Connections between blocks from Rent's rule and terminal conservation

A circuit consists of cells joined by nets. A net is a set of pins that carry the same signal. One pin is the source and the other f ≥ 1 pins are sinks; f is the fan-out. The pins of a net lie in different cells. A net is wired by f connections, each of which runs between two of its pins and feeds one sink.

A block is a set of cells. A net gives a block one terminal if it has at least one pin inside the block and at least one outside, and no terminal otherwise. The number of terminals of block X is T(X). The terminals of a single cell are therefore its pins, and the empty block has none. Adjacent letters denote a union: XY contains the cells of X and of Y. For disjoint blocks, I(X,Y) is the number of connections with one end in X and the other in Y, whichever way the signal runs.

Throughout, A, B and C are disjoint blocks of N_A, N_B and N_C cells. Block B may be empty, and D denotes the rest of the circuit. The aim is to obtain I(A,C) from the combination of terminal counts

Δ = T(AB) + T(BC) − T(B) − T(ABC).   (1)

Problem 1. Terminal conservation for two-pin nets

Let every net have f = 1. Relate the terminals of two disjoint blocks X and Y to those of their union, and use the relation to express I(A,C) through Δ.

Solution. Each net is a single connection. A connection between X and Y gives one terminal to each of them and none to XY. A connection from X or from Y to a cell outside XY gives one terminal to the block in which it ends and one to XY. No other connection gives a terminal to X, Y or XY. Hence

T(X) + T(Y) = T(XY) + 2 I(X,Y).   (2)

This is terminal conservation: when two blocks are merged, each terminal either remains a terminal of the union or becomes one of the two ends of an internal connection.

Apply (2) first to A and B, then to A and BC:

2 I(A,B) = T(A) + T(B) − T(AB),
2 I(A,BC) = T(A) + T(BC) − T(ABC).

A connection from A to BC ends either in B or in C, so I(A,BC) = I(A,B) + I(A,C). Subtracting the first line from the second removes T(A) and leaves

I(A,C) = Δ/2   (f = 1).   (3)

The argument has used no geometry. For two-pin nets, (3) holds for any three disjoint blocks.

Problem 2. What Δ counts for larger nets

Allow any fan-out. Find the contribution of a single net to Δ, and decide whether the terminal counts determine I(A,C).

Solution. For the net in question, let u_A be 1 if it has no pin in A and 0 otherwise, and define u_B, u_C and u_D in the same way. The net has a pin in AB when 1 − u_A u_B equals 1, and a pin outside AB when 1 − u_C u_D equals 1. Its contribution to T(AB) is the product of these two factors. The four contributions are

to T(AB): (1 − u_A u_B)(1 − u_C u_D),
to T(BC): (1 − u_B u_C)(1 − u_A u_D),
to T(B): (1 − u_B)(1 − u_A u_C u_D),
to T(ABC): (1 − u_A u_B u_C)(1 − u_D).

When these are multiplied out and combined as in (1), the constant terms cancel, and so do the terms u_A u_B u_C u_D. The remainder is

u_B(1 − u_A − u_C + u_A u_C) + u_D(1 − u_A − u_C + u_A u_C) = (1 − u_A)(1 − u_C)(u_B + u_D).

A net thus contributes nothing unless it has pins in both A and C. If it has, it contributes one unit for missing B and one unit for missing D. Summing over nets gives

Δ = n_B + n_D,   (4)

where n_B counts the nets that touch A and C but miss B, and n_D counts those that touch A and C but miss D. In particular Δ ≥ 0. A two-pin net between A and C belongs to both classes, which reproduces (3).

Now take a net with its source in A and one sink in each of B, C and D. Wired as a star from the source, it has one connection between A and C. Wired as a chain through A, B, C and D in this order, it has none. All terminal counts are the same in the two cases. For larger nets the terminal counts therefore do not determine I(A,C), and a wiring rule has to be added.

Problem 3. The sink fraction

Adopt the following premises.

(P1) The cells are equally spaced along an unbounded row. The nets are drawn from an ensemble whose statistics are unchanged by a shift along the row, and T, I and Δ from now on denote ensemble means. A run is a block of consecutive cells. A, B and C are runs that follow one another in this order, so that B is the whole gap separating A from C.

(P2) All nets have the same fan-out f. For given pin positions, each of the f + 1 pins is equally likely to be the source.

(P3) Let the pins of a net lie at x₀ < x₁ < … < x_f. Its ring consists of the f forward links x₀ → x₁, x₁ → x₂, and so on up to x_f, together with the return link x_f → x₀. The net is wired by following the ring from the source until every sink has been reached. The link that would enter the source is left out, and the other f links are the connections.

Show that I(A,C) is proportional to Δ, and identify the factor.

Solution. First count the ring links between A and C. A forward link joins two successive pins of a net. It leads from A to C if and only if the net has pins in both blocks and none in the gap B; it then runs from the last pin in A to the first pin in C. There are n_B such links.

The return link joins the two outermost pins. It leads from C to A if and only if the leftmost pin lies in A and the rightmost in C, that is, if the net touches both blocks and misses D. There are n_D such links. By (4), Δ is the mean number of ring links between A and C.

A link is left out when the pin it enters is the source. By (P2) this has probability 1/(f + 1), whatever the position and length of the link. Each link is therefore kept with probability

α = f/(f + 1),   (5)

and

I(A,C) = αΔ.   (6)

Since f of the f + 1 pins of every net are sinks, α is the fraction of cell terminals that are sinks. For f = 1 the ring has two links between the same two cells, one of which is kept. Then α = 1/2, and (6) agrees with (3).

Problem 4. Inserting Rent's rule

Add a fourth premise.

(P4) Every run of N cells obeys Rent's rule, T = kN^p, with the same k > 0 and the same exponent 0 < p < 1. Setting N = 1 shows that k is the mean number of terminals of a cell.

(a) Find I(A,C). (b) Determine its sign and its dependence on the gap. (c) For two-pin nets, decide whether the rule could hold for every set of cells instead of every run.

Solution. (a) Because B fills the gap between A and C, the four blocks B, AB, BC and ABC are runs, and (P4) applies to each; for an empty B it gives T = 0, as required. Equations (1) and (6) yield the interblock connection count

I(A,C) = αk[(N_A + N_B)^p + (N_B + N_C)^p − N_B^p − (N_A + N_B + N_C)^p].   (7)

It holds for the ensemble mean under (P1) to (P4). For two-pin nets Problem 1 gives it a wider range: with α = 1/2 it holds in any geometry, provided that B, AB, BC and ABC obey Rent's rule with common k and p.

(b) Put g(x) = x^p, so that g″(x) = −p(1 − p)x^(p−2). Integrating g″(N_B + x + y) over y from 0 to N_C gives g′(N_B + N_C + x) − g′(N_B + x). Integrating this over x from 0 to N_A gives

g(N_A + N_B + N_C) − g(N_B + N_C) − g(N_A + N_B) + g(N_B),

which is the negative of the bracket in (7). Hence

I(A,C) = αk p(1 − p) ∫∫ (N_B + x + y)^(p−2) dx dy,   (8)

taken over 0 ≤ x ≤ N_A and 0 ≤ y ≤ N_C. The integrand is positive and decreases with N_B. For nonempty A and C the count is therefore positive, and it falls strictly as the gap widens.

For N_B > 0 the integrand lies between (N_A + N_B + N_C)^(p−2) and N_B^(p−2). The ratio of these bounds tends to 1 as N_B grows at fixed N_A and N_C, so that in this limit

I(A,C) ≈ αk p(1 − p) N_A N_C N_B^(p−2).   (9)

(c) Suppose the rule held for every set, and choose two cells as A and C. By (3) any block disjoint from them could then serve as B in (7). An empty B and a B of one cell would give two different values for the same I(A,C), because (8) falls strictly with N_B. This is a contradiction. With 0 < p < 1 the rule has to be restricted to a family of blocks, and the separation of A from C by B is what places all four blocks of (1) in the family of runs.

Problem 5. The distribution of lengths

Measure length in cell spacings. (a) Find the mean number w(ℓ) of connections between two given cells a distance ℓ apart. (b) Find the fraction of all connections that have length ℓ or more. (c) Show that for f = 1 an ensemble satisfying the premises exists for every 0 < p < 1.

Solution. (a) Set N_A = N_C = 1 and N_B = ℓ − 1 in (7):

w(ℓ) = αk[2ℓ^p − (ℓ − 1)^p − (ℓ + 1)^p].

With q(ℓ) = ℓ^p − (ℓ − 1)^p this becomes

w(ℓ) = αk[q(ℓ) − q(ℓ + 1)].   (10)

Here q(1) = 1. For ℓ ≥ 2 the mean value theorem gives q(ℓ) < p(ℓ − 1)^(p−1), so q(ℓ) tends to zero at large ℓ.

(b) Assign each connection to the cell at its left end. The sum of (10) telescopes, and the number of connections per cell with length ℓ or more is

w(ℓ) + w(ℓ + 1) + … = αk q(ℓ).   (11)

For ℓ = 1 this is αk, the number of sinks per cell, in agreement with the convention that each connection feeds one sink. The fraction of connections with length ℓ or more is thus q(ℓ). The fraction that join neighbouring cells is 1 − q(2) = 2 − 2^p.

(c) Between every pair of cells at distance ℓ, place an independent Poisson-distributed number of two-pin nets with mean w(ℓ), using α = 1/2. This is possible because w(ℓ) > 0 by (8). Put the source of each net at either end with equal probability. Premises (P1) to (P3) then hold by construction.

To check (P4), number the cells of a run j = 1, …, N from its right end. A connection going right from cell j leaves the run if its length is at least j, and by (11) there are (k/2)q(j) of these. The left end contributes equally, so

T = k[q(1) + q(2) + … + q(N)] = kN^p.

Problem 6. Restrictions imposed by a small exponent

(a) Derive a necessary condition on f and p for (P1) to (P4) to hold together. (b) Consider instead two-pin nets on an unbounded square lattice, with statistics unchanged by lattice shifts. Find a necessary condition on p for all square blocks to obey Rent's rule.

Solution. (a) The f + 1 pins of a net lie in different cells, so its return link has length at least f. Return links are a fraction 1/(f + 1) of all ring links. Since every link is kept with the same probability, they are also a fraction 1/(f + 1) of all connections. This cannot exceed the fraction q(f) of connections with length f or more:

(f + 1) q(f) ≥ 1.   (12)

The condition is met for f = 1. For f ≥ 2 we have q(f) < p(f − 1)^(p−1) and f + 1 ≤ 3(f − 1), so the left side is less than 3p(f − 1)^p. Condition (12) is therefore violated by every fan-out in the range

2 ≤ f ≤ 1 + (3p)^(−1/p).   (13)

(b) Since k > 0, some lattice displacement carries a mean number w₀ > 0 of connections per cell. Orient the lattice so that this displacement has a component to the right. In a square of s × s cells, each of the s cells of the right-hand column has its partner at this displacement outside the square. Thus T ≥ w₀s. Rent's rule with N = s² requires ks^(2p) ≥ w₀s for all s, and hence

p ≥ 1/2.   (14)

Problem 7. Wiring inside a finite array

An array is a run of M cells of the row, with M even and cell spacing a. Call a connection internal if both ends lie in the array, and let it occupy one track along the row between its ends. Find (a) the number J(L) of internal connections of length L or more, (b) the number G(m) that cross the boundary after the m-th cell, and (c) their total length Λ. (d) For L − 1 ≤ M/2, find how many of those crossing the centre are shorter than L.

Solution. (a) The array contains M − ℓ pairs of cells at distance ℓ, so J(L) is the sum of (M − ℓ)w(ℓ) over ℓ = L, …, M − 1. The same weights M − ℓ arise if the partial sums w(L) + … + w(j) are added for j = L, …, M − 1. By (10) each partial sum equals αk[q(L) − q(j + 1)]. The terms q(j + 1) add up to M^p − L^p, and so

J(L) = αk[(M − L)q(L) − M^p + L^p].   (15)

The total number of internal connections is J(1) = αk(M − M^p).

(b) Take A and C as the two parts of the array and leave B empty. Equation (7) gives

G(m) = αk[m^p + (M − m)^p − M^p].   (16)

This function is concave and symmetric about m = M/2. The demand for tracks is therefore greatest at the centre, where

G(M/2) = αk(2^(1−p) − 1)M^p.   (17)

(c) A connection of length ℓ crosses ℓ cell boundaries. The total length is thus a times the sum of G(m) over m = 1, …, M − 1:

Λ = aαk[2(1^p + 2^p + … + (M − 1)^p) − (M − 1)M^p].   (18)

For large M the sum of powers divided by M^(1+p) tends to the integral of x^p from 0 to 1, which is 1/(1 + p). Hence Λ approaches aαk M^(1+p)(1 − p)/(1 + p) in ratio, and the mean length Λ/J(1) grows as aM^p(1 − p)/(1 + p).

(d) For ℓ ≤ M/2 there are ℓ pairs of cells at distance ℓ that straddle the centre. The required number G_short is the sum of ℓw(ℓ) over ℓ = 1, …, L − 1. Summation by parts with (10) gives αk[q(1) + … + q(L − 1) − (L − 1)q(L)], or

G_short = αk[(L − 1)^p − (L − 1)q(L)].   (19)

The longer connections take the remaining G_long = G(M/2) − G_short tracks.

Problem 8. A regular memory-like array

A model memory array consists of M = 256 identical tiles, each counted as one cell, and has the Rent exponent p = 0.15. Treat it as a section of an unbounded, statistically uniform structure in which Rent's rule holds at all block sizes. Assume k = 40 terminals per tile and a tile spacing a = 10 μm.

(a) Choose a fan-out and a geometry consistent with this exponent.

(b) Divide the array into four equal banks of consecutive tiles. Find the number of connections between each pair of banks, and check terminal conservation.

(c) Find the number and the length of the internal connections.

(d) Place the connections shorter than L = 16 spacings on a lower wiring level with an assumed track pitch of 50 nm, and the others on an upper level with an assumed pitch of 200 nm. Find the mean width that the internal connections need on each level at the centre of the array.

Solution. (a) For f = 2 the left side of (12) is 0.329, which is less than 1. By (13), every common fan-out from 2 to 206 is excluded under the premises. We take two-pin nets, f = 1, so that α = 1/2. Since p < 1/2, (14) rules out a uniform square lattice of such nets in which all squares obey the rule. We therefore arrange the tiles in a row, for which Problem 5(c) supplies an ensemble with the required exponent.

(b) Each bank has n = M/4 = 64 tiles and kn^p = 74.6 terminals. For two banks whose positions differ by j, put N_A = N_C = n and N_B = (j − 1)n in (7). The factor n^p comes out of the bracket:

I_j = αk n^p[2j^p − (j − 1)^p − (j + 1)^p].

The mean counts are

adjacent banks (three pairs): I₁ = 33.2,
one bank between (two pairs): I₂ = 1.49,
two banks between (one pair): I₃ = 0.656.

One intervening bank reduces the count to 4.49 % of that for adjacent banks.

The plot below follows the count (7) between two runs of $N_A = N_C$ = 64 tiles as the gap $N_B$ widens, with f = 1, k = 40 and p = 0.15; the points mark I₂ and I₃. A gap of a single tile already lowers the count from 33.2 to 13.4. The power law (9) lies above the full count and approaches it only when the gap is much wider than a bank; for I₃ it is still too large by a factor of 2.0.

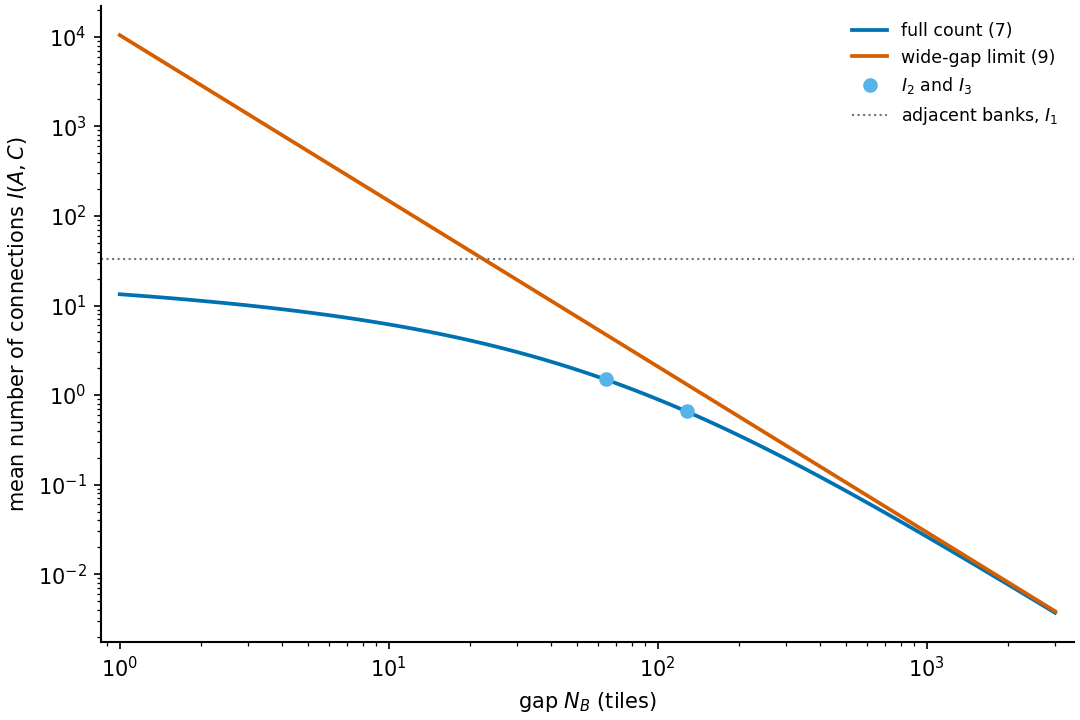

The four banks have 298.6 terminals in all. Merging them makes 3I₁ + 2I₂ + I₃ = 103.3 connections internal, and by (2) each of these removes two terminals. There remain 91.9 terminals. Rent's rule applied directly to the whole array gives the same number, kM^p = 91.9.

(c) By (15) the array has J(1) = 5074 internal connections. Of these, (M − 1)w(1) = 4541, or 89.5 %, join neighbouring tiles. Equation (18) gives a total length Λ = 86.8 mm. The mean length is 17.1 μm, or 1.71 tile spacings.

(d) By (17), G(M/2) = 36.9 internal connections cross the centre on average. Equation (19) assigns G_short = 25.6 of them to the lower level, which leaves G_long = 11.2 for the upper level. Multiplying by the track pitches gives mean widths of 1.28 μm on the lower level and 2.25 μm on the upper level.

The upper level holds J(L) = 54.5 connections according to (15). Their total length, the sum of aℓ(M − ℓ)w(ℓ) over ℓ = L, …, M − 1, is 21.8 mm. In this model they make up 1.07 % of the internal connections, yet they account for 25.1 % of the wire length and 30.5 % of the tracks at the centre, and with the assumed pitches they need the wider channel.

If the number of tiles is doubled at fixed k, p and L, (17) multiplies the central track count by 2^p = 1.11, to 40.9. Since (19) does not contain M, the lower level keeps its 25.6 tracks. The whole increase falls on the upper level, whose mean track count at the centre rises from 11.2 to 15.3.